Dear Marta,

Your tin layer on Ge(111) shows a 3×3 cell below about 200 K. The √3×√3 lattice has one adatom per three surface cells, so the 3×3 cell holds three adatoms. Suppose you change one thing: a hopping, the medium above the surface, the strain, the magnetic field, the shape of the well in which an adatom sits, or the temperature. Which way does the order respond, and by how much? I answer for a model of your layer: a triangular lattice with one orbital and one electron per adatom.

THE RESULT WE NEED

The lattice can order in its spins or in its charges and heights. I treat these as two alternative premises and do not compare their energies with each other.

Spins first. Let t₁ and t₂ be the hoppings to first and second neighbours, and let U be the cost of putting two electrons on one adatom. For a single pair of adatoms with hopping t, the spin triplet has energy 0 and the lowest singlet has [U − √(U² + 16t²)]/2. For t ≪ U the singlet lies lower by 4t²/U. This is the Mott limit, in which each pair contributes Jₙ Sᵢ·Sⱼ with Jₙ = 4tₙ²/U. I count each pair once and treat the spins as classical vectors of length S = 1/2.

Each adatom has six first and six second neighbours, which makes three pairs per adatom in each shell. Compare two states:

• Three-sublattice order. First neighbours are at an angle 2π/3, with cosine −1/2. Second neighbours are parallel. The energy per adatom is E₃ = S²(−3J₁/2 + 3J₂).

• Row-wise order. Parallel rows alternate in direction. In each shell two neighbours are parallel and four antiparallel, so E_row = S²(−J₁ − J₂).

The difference decides between them:

Δ = E_row − E₃ = S²(J₁/2 − 4J₂).

Positive Δ favours three sublattices, negative Δ favours rows, and the two cross at J₂/J₁ = 1/8.

Now the heights. Let uⱼ be the height deviation of adatom j, taken proportional to its extra charge. Half filling then makes the deviations sum to zero. Give each adatom the energy κu²/2 + gu³ + wu⁴ with w > 0, and each first-neighbour pair the energy λuᵢuⱼ with λ > 0. For a wave whose phase advances by p and s along two lattice vectors at an angle π/3, the pair energy per adatom is λ⟨u²⟩(cos p + cos s + cos(p − s)). Because |1 + exp(ip) + exp(is)|² = 3 + 2(cos p + cos s + cos(p − s)) cannot be negative, the bracket is at least −3/2. It reaches this value when the three terms cancel, which happens at the zone corner K. That wave has three sublattices:

uⱼ = ρ cos(φ + 2πj/3), j = 0, 1, 2.

Averaging over the sublattices, with k = κ − 3λ, gives the energy per adatom

f = kρ²/4 + (g/4)ρ³ cos 3φ + 3wρ⁴/8.

With ψ = ρ exp(iφ), the middle term is the cubic invariant |ψ|³ cos 3φ. If g < 0 it selects φ = 0 and its two translates, with heights (ρ, −ρ/2, −ρ/2): one up, two down. If g > 0 it selects one down, two up. Either way there are three equivalent placements of the odd adatom, which the lattice symmetries permute like the states of a three-state Potts model.

For the spin part I use assumed values t₁ = 50 meV, t₂ = 17 meV and U = 0.6 eV. They give J₁ = 16.7 meV, J₂ = 1.93 meV and J₂/J₁ = 0.116. The starting state has three sublattices, with Δ = 0.157 meV per adatom. Each change below starts from this model unless I say otherwise.

CHANGE 1: RAISE t₂ BY 5 %

Reasoning. Second neighbours are parallel in the three-sublattice state, and an antiferromagnetic J₂ penalises that. Rows gain from J₂ instead. Raising t₂ therefore pushes towards rows, and since J₂ goes as t₂², the relative change in J₂ is about twice that in t₂.

Calculation. J₂/J₁ rises to 0.127, which exceeds 1/8. Δ becomes −0.0408 meV, so the order switches to rows. The crossing itself lies at t₂/t₁ = 1/√8, which a rise of t₂ by 3.99 % reaches.

CHANGE 2: COVER THE SURFACE WITH A DIELECTRIC

Reasoning. A cover screens the repulsion and lowers U. Both exchange constants contain the same 1/U, so both grow by the same factor. Their ratio stays put, and so does the selected order. What grows is the energy by which it wins.

Calculation. Take the orbital's charge to lie in the plane between germanium, with dielectric constant ε, and a thick cover with dielectric constant ε_c. Let all of U come from the Coulomb repulsion within that plane, and keep the hoppings fixed. By Gauss's law the potential of a charge Q at distance r is Q/[2πε₀(ε + ε_c)r], because the flux divides between the two half-spaces. Replacing vacuum by the cover therefore multiplies every J by

(ε + ε_c)/(ε + 1).

With ε = 16.2, the compiled static value for germanium at 300 K (Ioffe Institute), and an assumed ε_c = 4, the factor is 1.17. U falls to 0.511 eV and Δ rises to 0.184 meV, while J₂/J₁ remains 0.116. The cover strengthens the existing order and cannot switch it within these premises.

CHANGE 3: COMPRESS THE SURFACE IN ITS PLANE

Reasoning. Equal in-plane compression shortens the distances between adatoms, and I assume that this raises both hoppings. What matters is which one rises faster. If t₂ is the more sensitive, compression moves the layer towards rows and stretching moves it away.

Calculation. Let an equal compression η in both in-plane directions multiply tₙ by exp(pₙη), with assumed sensitivities p₁ = 3 and p₂ = 5, and hold U fixed. Then

J₂/J₁ → (J₂/J₁) exp[2(p₂ − p₁)η].

A compression of 1 % raises the ratio to 0.120 and reduces Δ to 0.0829 meV. The three-sublattice state survives. The crossing comes at η = 1.95 %.

You will want this as a stress. Let the adatoms follow the substrate, and let the substrate be free to relax along the surface normal. Write B = C₁₁ + 2C₁₂. In the cubic axes, an in-plane strain e on a (111) plane gives diagonal strains e + δ and off-diagonal strains δ, where δ is fixed by the free normal. The stresses are B(e + δ) on the diagonal and 2C₄₄δ off it. Setting the normal stress B(e + δ) + 4C₄₄δ to zero yields δ = −Be/(B + 4C₄₄). The in-plane stress is then Me with

M = 6C₄₄B/(B + 4C₄₄).

With the compiled C₁₁ = 129 GPa, C₁₂ = 48 GPa and C₄₄ = 67 GPa of germanium (Råsander 2015), M = 183 GPa. In linear elasticity the 1 % compression takes a stress of 1.83 GPa, and the model's crossing takes 3.59 GPa.

CHANGE 4: SWITCH ON A THIRD-NEIGHBOUR HOPPING

Reasoning. Third neighbours sit two steps away along a row direction. In the row-wise state they are all parallel, which an antiferromagnetic J₃ penalises. In the three-sublattice state they are at 2π/3, which it rewards. So J₃ works against J₂, and rows need a larger J₂ than before.

Calculation. There are three such pairs per adatom. They add −3J₃/2 to the bracket of E₃ and +3J₃ to that of E_row. The crossing moves to

J₂/J₁ = 1/8 + (9/8)J₃/J₁.

An assumed t₃ = 5 meV gives J₃/J₁ = 0.0100 and a crossing at 0.136. Although t₃ is smaller than t₂, it matters: the 5 % rise of t₂ in change 1 no longer reaches the crossing. With t₃ present, that raised t₂ leaves Δ at 0.147 meV, still positive. The rise now needed is 8.56 %.

Δ falls through zero at the same rise of t₂ with and without the cover of change 2, whereas the third-neighbour hopping moves the crossing to a larger rise. The curves show Δ against the rise of t₂ from 17 meV, with t₁ = 50 meV held fixed and U = 0.6 eV, or 0.511 eV under the cover. The curve with t₃ has t₃ = 5 meV and no cover.

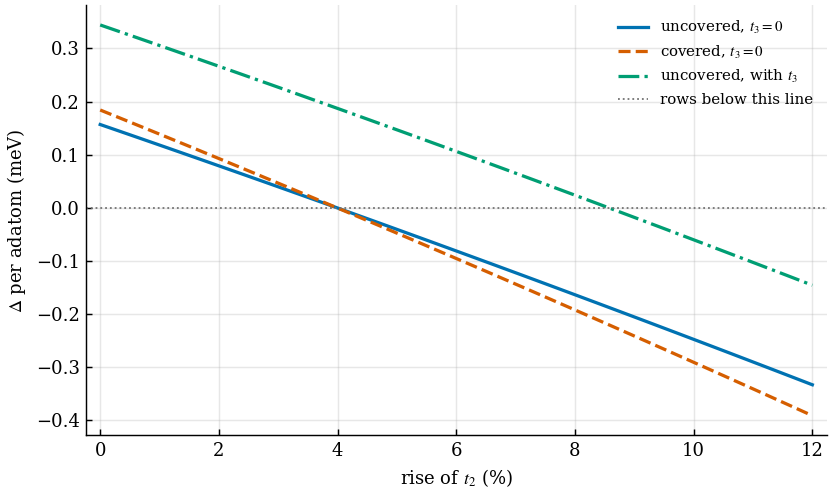

CHANGE 5: APPLY A MAGNETIC FIELD

Reasoning. One might hope that a field picks the state which tilts more easily. Both orders can lie in the plane perpendicular to the field and then tilt towards it. Call the energy brackets above ε₃ and ε_row, and let c be the cosine of the angle between spin and field. The energy of either tilted state is

e(c) = S²[3(J₁ + J₂)c² + ε(1 − c²)] − hSc,

with h = g_s μ_B B_f for a field B_f. At any c below 1 the state with the smaller ε has the smaller e. It therefore keeps the smaller minimum as long as the other state is not saturated. The field cannot interchange these two states, and the crossing stays at J₂/J₁ = 1/8.

Calculation. Minimising over c lowers the energy by h²/(18J₁) for three sublattices and by h²/[16(J₁ + J₂)] for rows. At J₂ = J₁/8 the two gains are equal, as the argument requires. For B_f = 10 T and an assumed g_s = 2, the gains are 0.004467 meV and 0.004505 meV. The rows gain more, but by a mere 3.76 × 10⁻⁵ meV, so Δ stays positive.

CHANGE 6: RESHAPE THE WELL OF AN ADATOM

Here the second premise applies, and g is the quantity to change.

Reasoning. Reversing the sign of g turns the pattern upside down: one up, two down becomes one down, two up. The amplitude and the energy stay the same, since u → −u undoes the reversal. Increasing |g| at either sign helps the distortion, because the phase φ adjusts to make the cubic term negative. The help must be even in g; the calculation below shows that the threshold in k grows as g².

Calculation. With the best phase the cubic term is −|g|ρ³/4. The distorted minimum reaches the energy of the flat layer when f = 0 and df/dρ = 0 together, which gives

k = g²/(6w) and ρ = |g|/(3w).

For smaller k the distorted layer wins. Take assumed values g = −0.4 eV/Å³, w = 1 eV/Å⁴ and k = 0.05 eV/Å². The threshold is then k = 0.0267 eV/Å², below the model's k, and the layer stays flat. Now double |g|. The threshold rises fourfold to 0.107 eV/Å², above the model's k, and the layer distorts. The minimum lies at

ρ = [3|g|/4 + √(9g²/16 − 3wk)]/(3w) = 0.353 Å.

One adatom of three rises by this amount and two sink by half of it, a height difference of 0.529 Å. The energy gain over the flat layer is 1.42 meV per adatom. At the same amplitude the inverted pattern would cost |g|ρ³/2 = 17.6 meV per adatom more. If you also reverse g, that cost changes sign and the inverted pattern is the one you get.

These are energies at fixed heights without thermal motion, so the jump in ρ at the threshold does not settle the order of the transition on heating.

CHANGE 7: MOVE THE TEMPERATURE

Reasoning. For the thermal transition I take three premises: it is continuous, the interactions are short-ranged, and g is not zero. The layer is two-dimensional with three equivalent states, so the transition belongs to the three-state Potts class. The order parameter then vanishes as (1 − T/T_c)^β with a small β. Cooling well below T_c brings little extra intensity, whereas most of the loss on warming is crowded against T_c. Reversing g leaves β unchanged.

Calculation. The scaling dimensions of this class are 2/15 for the order parameter and 4/5 for the energy. Hence

β = (2/15)/(2 − 4/5) = 1/9.

In single scattering with small displacements, the amplitude of a 3×3 superstructure spot is proportional to ψ, and its intensity varies as

I ∝ (1 − T/T_c)^(2/9).

Set T_c = 200 K and let the power law hold over the range considered. Cooling from 190 K to 180 K doubles the distance to T_c but raises the intensity by just 16.7 %. Warming from 190 K to 199 K lowers it by 40.1 %. A plot of I^(9/2) against temperature should therefore give a straight line that meets zero at T_c.

Yours,
Henrik